\textbf{Student.} Copper melt at 2500 K, atoms leave with the surface temperature, so the vapour above should be at 2500 K too. Why should its temperature jump?

\textbf{Lecturer.} Because the atoms that leave are half a gas. At the surface the outgoing atoms have $v_z>0$, with $z$ pointing away from the melt. Collisions have to turn that half-distribution into a drifting Maxwellian, and they conserve number, momentum and energy while doing so. The layer where this happens is the Knudsen layer. We want the ratios across it when the vapour leaves it at Mach 1.

\textbf{Student.} State the premises first, so that I can object to them.

\textbf{Lecturer.} The beam holds a flat surface at temperature $T_s$. The vapour is monatomic, ideal and steady, depends on $z$ alone, and takes up no energy from the beam. The sticking coefficient is 1, so every returning atom condenses and none is reflected. The outgoing atoms have the distribution of saturated vapour at rest, cut to $v_z>0$:
\begin{equation}
f_s=\frac{n_s}{\pi^{3/2}w_s^3}\,e^{-v^2/w_s^2},\qquad w_s=\sqrt{\frac{2k_BT_s}{m}} .
\label{emit}
\end{equation}
Here $n_s$ is the full saturation density, of which the emitted half contributes $n_s/2$. Beyond the layer the gas has density $n$, temperature $T$ and drift $u$:
\begin{equation}
f_\infty=\frac{n}{\pi^{3/2}w^3}\,e^{-[v_x^2+v_y^2+(v_z-u)^2]/w^2},\qquad w=\sqrt{\frac{2k_BT}{m}} .
\label{outer}
\end{equation}
The Mach number is $M=u/\sqrt{5k_BT/(3m)}$. With the speed ratio $S=u/w$ this gives $S=M\sqrt{5/6}$, so the sonic condition is $S^2=5/6$.

\textbf{Student.} You have not said what comes back.

\textbf{Lecturer.} That is the closure. At the surface, for $v_z<0$, I take $f=\beta f_\infty$ with an unknown factor $\beta$. The unknowns are then $n$, $T$ and $\beta$, and there are three conservation laws.

\textbf{Student.} Why are the fluxes equal at both edges of the layer?

\textbf{Lecturer.} The steady Boltzmann equation is $v_z\,\partial f/\partial z=C[f]$. For elastic collisions the integral of $\psi\,C[f]$ over velocity vanishes when $\psi$ is $1$, $v_z$ or $v^2$. Hence
\begin{equation}
\frac{d}{dz}\int v_z\,\psi\,f\,d^3v=0 ,
\label{cons}
\end{equation}
and each such flux at the surface equals the flux in the outer gas.

\textbf{Student.} Then do it by brute force.

\subsection*{First route: half-range moments}

\textbf{Lecturer.} Measure velocities in the outer gas in units of $w$, so $c=v_z/w$. Three integrals describe the returning half:
\begin{equation}
\begin{aligned}
G_1&=-\int_{-\infty}^0 c\,\frac{e^{-(c-S)^2}}{\sqrt\pi}\,dc,\qquad
G_2=\int_{-\infty}^0 c^2\,\frac{e^{-(c-S)^2}}{\sqrt\pi}\,dc,\\
G_3&=-\int_{-\infty}^0 c\,(c^2+1)\,\frac{e^{-(c-S)^2}}{\sqrt\pi}\,dc .
\end{aligned}
\label{gdef}
\end{equation}
The $1$ in $G_3$ is the mean of $(v_x^2+v_y^2)/w^2$. All three are positive, since their integrands are positive once the signs in front are included.

\textbf{Student.} I want closed forms, not names.

\textbf{Lecturer.} Put $y=c-S$ and write $I_k$ for the integral of $y^k e^{-y^2}/\sqrt\pi$ from $-\infty$ to $-S$. Integration by parts gives
\begin{equation}
\begin{aligned}
I_0&=\tfrac12\,\mathrm{erfc}\,S, & I_1&=-\frac{e^{-S^2}}{2\sqrt\pi},\\
I_2&=\tfrac14\,\mathrm{erfc}\,S+\frac{S e^{-S^2}}{2\sqrt\pi}, & I_3&=-\frac{(1+S^2)e^{-S^2}}{2\sqrt\pi}.
\end{aligned}
\end{equation}
Expanding the powers of $c=y+S$ and collecting terms,
\begin{equation}
\begin{aligned}
G_1&=\frac{e^{-S^2}}{2\sqrt\pi}-\frac S2\,\mathrm{erfc}\,S,\\
G_2&=\frac12\Bigl(S^2+\frac12\Bigr)\mathrm{erfc}\,S-\frac{S e^{-S^2}}{2\sqrt\pi},\\
G_3&=\frac{(S^2+2)e^{-S^2}}{2\sqrt\pi}-\frac S2\Bigl(S^2+\frac52\Bigr)\mathrm{erfc}\,S .
\end{aligned}
\label{gclosed}
\end{equation}
At Mach 1 their values are 0.03281, 0.01922 and 0.04808.

\textbf{Student.} And the emitted half?

\textbf{Lecturer.} From \eqref{emit}, its number flux is $J_s=n_sw_s/(2\sqrt\pi)$, its momentum flux is $mn_sw_s^2/4$, and its energy flux is $mw_s^2J_s$, which is $2k_BT_s$ per atom. For the full outer gas the three fluxes are $nwS$, $mnw^2(S^2+\frac12)$ and $\frac12mnw^3S(S^2+\frac52)$.

Now define $a=\sqrt{T/T_s}=w/w_s$, $d=n/n_s$ and $b=\beta d$. Dividing the balances by $n_sw_s$, $mn_sw_s^2$ and $\frac12mn_sw_s^3$ gives
\begin{equation}
\begin{aligned}
\frac1{2\sqrt\pi}-b\,a\,G_1&=d\,a\,S,\\
\frac14+b\,a^2G_2&=d\,a^2\Bigl(S^2+\frac12\Bigr),\\
\frac1{\sqrt\pi}-b\,a^3G_3&=d\,a^3S\Bigl(S^2+\frac52\Bigr).
\end{aligned}
\label{balances}
\end{equation}

\textbf{Student.} The middle sign is wrong. Returning atoms go the other way, so they should subtract.

\textbf{Lecturer.} They carry negative momentum in the negative direction. The flux of $z$-momentum contains $v_z^2$, and the product of two minus signs adds. Number and energy contain one factor with a sign, so they subtract.

\textbf{Student.} All right. Three nonlinear equations. Do you guess?

\textbf{Lecturer.} No, we reduce them to one. Let $r$ be the returning number flux divided by the emitted one, $r=2\sqrt\pi\,b\,a\,G_1$. The first balance becomes
\begin{equation}
d\,a=\frac{1-r}{2\sqrt\pi\,S}.
\label{mass}
\end{equation}
Insert this and $b\,a=r/(2\sqrt\pi\,G_1)$ into the other two. They turn into $1=aP(r)$ and $1=a^2Q(r)$, where
\begin{equation}
\begin{aligned}
P(r)&=\frac2{\sqrt\pi}\left[(1-r)\frac{S^2+\frac12}{S}-r\,\frac{G_2}{G_1}\right],\\
Q(r)&=\frac{1-r}2\Bigl(S^2+\frac52\Bigr)+r\,\frac{G_3}{2G_1}.
\end{aligned}
\label{pq}
\end{equation}
Eliminating $a$ leaves $P^2=Q$ with $P>0$.

\textbf{Student.} A quadratic has two roots. Which one do I believe?

\textbf{Lecturer.} Look at $h=P^2-Q$ at Mach 1. At $r=0$ it equals $128/(15\pi)-5/3$, which is positive. $P$ falls linearly and reaches zero at some $r_0<1$, where $h=-Q$ is negative. As the square of a linear function minus a linear function, $h$ is convex. A convex function that starts positive and ends negative crosses zero once in between. Beyond $r_0$, $P$ is negative and $a=1/P$ would be negative too. So there is one admissible root:
\begin{equation}
r=0.1843,\qquad \frac T{T_s}=\frac1{P(r)^2}=0.6691,\qquad \frac n{n_s}=0.3081.
\label{result}
\end{equation}

\textbf{Student.} So 18.4 percent of the emitted atoms return to the melt. And $\beta$?

\textbf{Lecturer.} $\beta=b/d=6.29$.

\textbf{Student.} There it is. The returning population is larger than the outer gas itself. That cannot be right.

\textbf{Lecturer.} It is larger than the part of the outer gas that moves backwards. In the outer gas that part is a fraction $\frac12\mathrm{erfc}\,S$ of the atoms, or 9.84 percent. The factor $\beta$ multiplies this tail at the surface. In units of $n_s$, the returning density there is $\frac12 b\,\mathrm{erfc}\,S=0.191$, below the $\frac12$ of the emitted half.

\subsection*{Second route: test functions that silence the backflow}

\textbf{Student.} You solved for a root. I could have mistyped an error function and never noticed. Is there a way that avoids the moment table?

\textbf{Lecturer.} Yes. Equation \eqref{cons} holds for every combination $\varphi$ of $1$, $v_z$ and $v^2$. So pick a $\varphi$ whose flux vanishes both for the whole outer gas and for its returning half. Then the emitted atoms alone must carry zero flux of $\varphi$, and that fixes the temperature.

\textbf{Student.} Such a $\varphi$ would be a lucky accident.

\textbf{Lecturer.} It comes from a total derivative. Differentiate a Gaussian times $c^2$:
\begin{equation}
\frac{d}{dc}\Bigl[c^2e^{-(c-S)^2}\Bigr]=2c\,(1+Sc-c^2)\,e^{-(c-S)^2}.
\label{stein1}
\end{equation}
The bracket on the left vanishes at $c=0$ and at $\pm\infty$. The right side therefore integrates to zero over all $c$, and also over $c<0$. Now take
\begin{equation}
\varphi_1=2+S\,\frac{v_z}w-\frac{v^2}{w^2}.
\label{phi1}
\end{equation}
Averaging over $v_x$ and $v_y$ in the outer distribution subtracts 1 and leaves $1+Sc-c^2$. Both the outer gas and the returning atoms have zero flux of $\varphi_1$, whatever $\beta$ is.

\textbf{Student.} And the emitted atoms?

\textbf{Lecturer.} Average over the emitted flux, so each atom is weighted with $v_z$. The mean of $v_z$ is $\sqrt\pi\,w_s/2$ and the mean of $v^2$ is $2w_s^2$. With $w_s/w=1/a$ the condition is
\begin{equation}
2+\frac{\sqrt\pi\,S}{2a}-\frac2{a^2}=0
\quad\Longrightarrow\quad
a^2+\frac{\sqrt\pi\,S}{4}\,a-1=0 .
\end{equation}
The positive root is
\begin{equation}
\sqrt{\frac T{T_s}}=\sqrt{1+\frac{\pi S^2}{64}}-\frac{\sqrt\pi\,S}{8}.
\label{tclosed}
\end{equation}
At $S^2=5/6$ this gives $T/T_s=0.6691$, without an error function or a numerical search.

\textbf{Student.} That is the same number as in \eqref{result}. But you still owe me the density and the return fraction.

\textbf{Lecturer.} Take a second total derivative, this time with a factor that does not vanish at $c=0$:
\begin{equation}
\frac{d}{dc}\Bigl[(1-2Sc)e^{-(c-S)^2}\Bigr]=2c\,(2Sc-1-2S^2)\,e^{-(c-S)^2}.
\label{stein2}
\end{equation}
Choose $\varphi_2=2Sv_z/w-1-2S^2$. Its flux in the whole outer gas is zero. For the returning half the boundary term at $c=0$ survives, and the flux is $\beta nw\,e^{-S^2}/(2\sqrt\pi)$. The emitted atoms contribute $J_s(\sqrt\pi\,S/a-1-2S^2)$. The two must add to zero. With $J_s=n_sw_s/(2\sqrt\pi)$,
\begin{equation}
b\,a\,e^{-S^2}=1+2S^2-\frac{\sqrt\pi\,S}{a}.
\label{bclosed}
\end{equation}

\textbf{Student.} That is an amplitude, not a fraction of atoms.

\textbf{Lecturer.} Convert it with the number flux of the returning half. Write $c=S+(c-S)$ in the integral over $c<0$. The first term gives $\frac S2\mathrm{erfc}\,S$, and the second is another total derivative, which gives $-e^{-S^2}/(2\sqrt\pi)$. The returning flux divided by $J_s$ is then
\begin{equation}
r=\left(1+2S^2-\frac{\sqrt\pi\,S}{a}\right)\left(1-\sqrt\pi\,S\,e^{S^2}\mathrm{erfc}\,S\right).
\label{rclosed}
\end{equation}
At Mach 1, $r=0.1843$. Number conservation, $nu=(1-r)J_s$, gives
\begin{equation}
\frac n{n_s}=\frac{1-r}{2\sqrt\pi\,S\,a}=0.3081.
\label{dclosed}
\end{equation}

\textbf{Student.} Test it where I know the answer. No drift means equilibrium.

\textbf{Lecturer.} Let $S\to0$. Equation \eqref{tclosed} gives $a\to1$, so $T=T_s$. Each bracket in \eqref{rclosed} is $1-\sqrt\pi\,S$ to first order, so $r=1-2\sqrt\pi\,S$ to that order. Every emitted atom is then balanced by a returning one, and \eqref{dclosed} tends to $n=n_s$. That is saturated vapour at rest.

How do the three ratios get from this equilibrium to their values at Mach 1? The plot shows $T/T_s$, $n/n_s$ and $r$ from \eqref{tclosed}, \eqref{dclosed} and \eqref{rclosed} against $M=S\sqrt{6/5}$, with the closure $\beta f_\infty$ kept throughout. The temperature falls gently and the density much further, while the return fraction drops steeply at first and is nearly flat close to $M=1$.

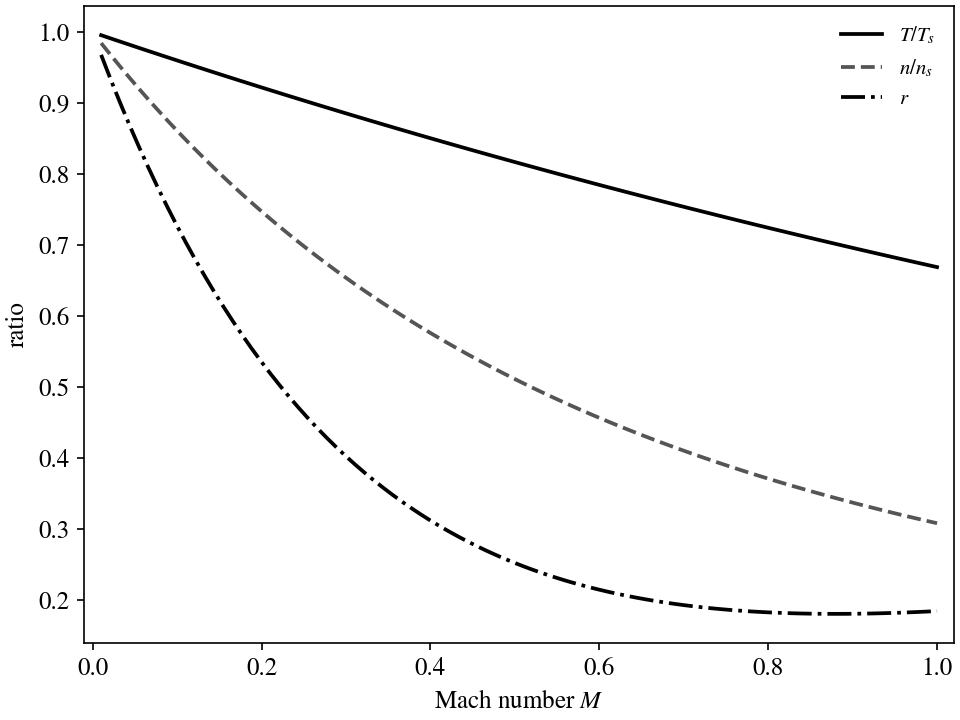

\subsection*{What each route assumes}

\textbf{Student.} I am not satisfied. Both routes use $\beta f_\infty$. If that guess is bad, they agree on a bad answer.

\textbf{Lecturer.} Correct. The agreement checks the algebra, not the closure. Both routes assume a flat steady layer, elastic collisions of a monatomic ideal gas, full sticking, emission as in \eqref{emit}, and a drifting Maxwellian outside. For all three ratios, both also assume the shape $\beta f_\infty$ of the backflow. The numbers are for $M=1$.

The routes differ in where that shape enters. The first uses it in all three balances at once, through $G_1$, $G_2$ and $G_3$. The second needs less for the temperature: the returning atoms must carry no net flux of $\varphi_1$. Their detailed shape enters with \eqref{bclosed} and \eqref{rclosed}.

\textbf{Student.} Is that really weaker? Show me a different backflow with the same temperature.

\textbf{Lecturer.} Let all returning atoms move straight down with one speed $qw$. They carry no flux of $\varphi_1$ if $2-Sq-q^2=0$, so
\begin{equation}
q=\frac{\sqrt{S^2+8}-S}2=1.03.
\end{equation}
Equation \eqref{tclosed} then holds unchanged. The return fraction does not. In the momentum balance $1=aP(r)$ the mean returning speed $G_2/G_1$ is replaced by $q$, and solving for $r$ gives
\begin{equation}
r=\frac{(S^2+\frac12)/S-\sqrt\pi/(2a)}{(S^2+\frac12)/S+q}=0.151.
\end{equation}
By \eqref{mass} the density ratio becomes 0.321.

\textbf{Student.} So with this beam the temperature stays, while the return drops from 18.4 to 15.1 percent. The closure matters for the return fraction.

\textbf{Lecturer.} Yes, and the beam was chosen to leave the temperature alone. A backflow with a net flux of $\varphi_1$ shifts the temperature as well, because the emitted atoms then have to balance that flux.

\subsection*{Back to the copper melt}

\textbf{Student.} Give me numbers for the melt, then.

\textbf{Lecturer.} Treat the vapour as single copper atoms of mass 63.546 amu. At $T_s=2500$ K the closure $\beta f_\infty$ gives an outer temperature of 1673 K. The drift speed equals the local sound speed, $u=\sqrt{5k_BT/(3m)}=604$ m/s.

\textbf{Student.} And the pressure?

\textbf{Lecturer.} The ideal gas law gives
\begin{equation}
\frac p{p_s}=\frac{n}{n_s}\,\frac{T}{T_s}=0.206.
\end{equation}
For absolute values, take an assumed saturation pressure $p_s=10$ kPa as a model parameter. The outer pressure in the model is 2.06 kPa.

\textbf{Student.} So the melt feels 2.06 kPa?

\textbf{Lecturer.} No, it feels the whole momentum flux, which includes the drift:
\begin{equation}
p+mnu^2=p\left(1+\frac53\right)=\frac83\,p=0.550\,p_s .
\end{equation}
In the model that is 5.50 kPa. The emitted atoms supply $p_s/2$ of it by their recoil, and the returning atoms supply the rest when they hit the melt.

\textbf{Student.} And the evaporation rate is the Hertz--Knudsen flux for $p_s$?

\textbf{Lecturer.} That flux, $J_s=p_s/\sqrt{2\pi mk_BT_s}$, counts emission. The net flux is
\begin{equation}
J=(1-r)\,\frac{p_s}{\sqrt{2\pi mk_BT_s}} ,
\end{equation}
which in the model is 89.5 mol of copper per square metre and second. The factor $1-r=0.816$ is the cost of the backflow.

\textbf{Student.} One last objection. Emitted atoms carry $2k_BT_s$ each, and you say the vapour is colder. Where did the energy go?

\textbf{Lecturer.} Into the directed motion and the work of pushing the gas ahead. In the sonic outer flow each atom carries an enthalpy $\frac52k_BT$ and a drift energy $\frac12mu^2=\frac56k_BT$, together $\frac{10}3k_BT$. Per net atom this is 2.23$\,k_BT_s$. It exceeds $2k_BT_s$ because the returning atoms bring back less than $2k_BT_s$ each, and the energy they leave behind goes to those that escape.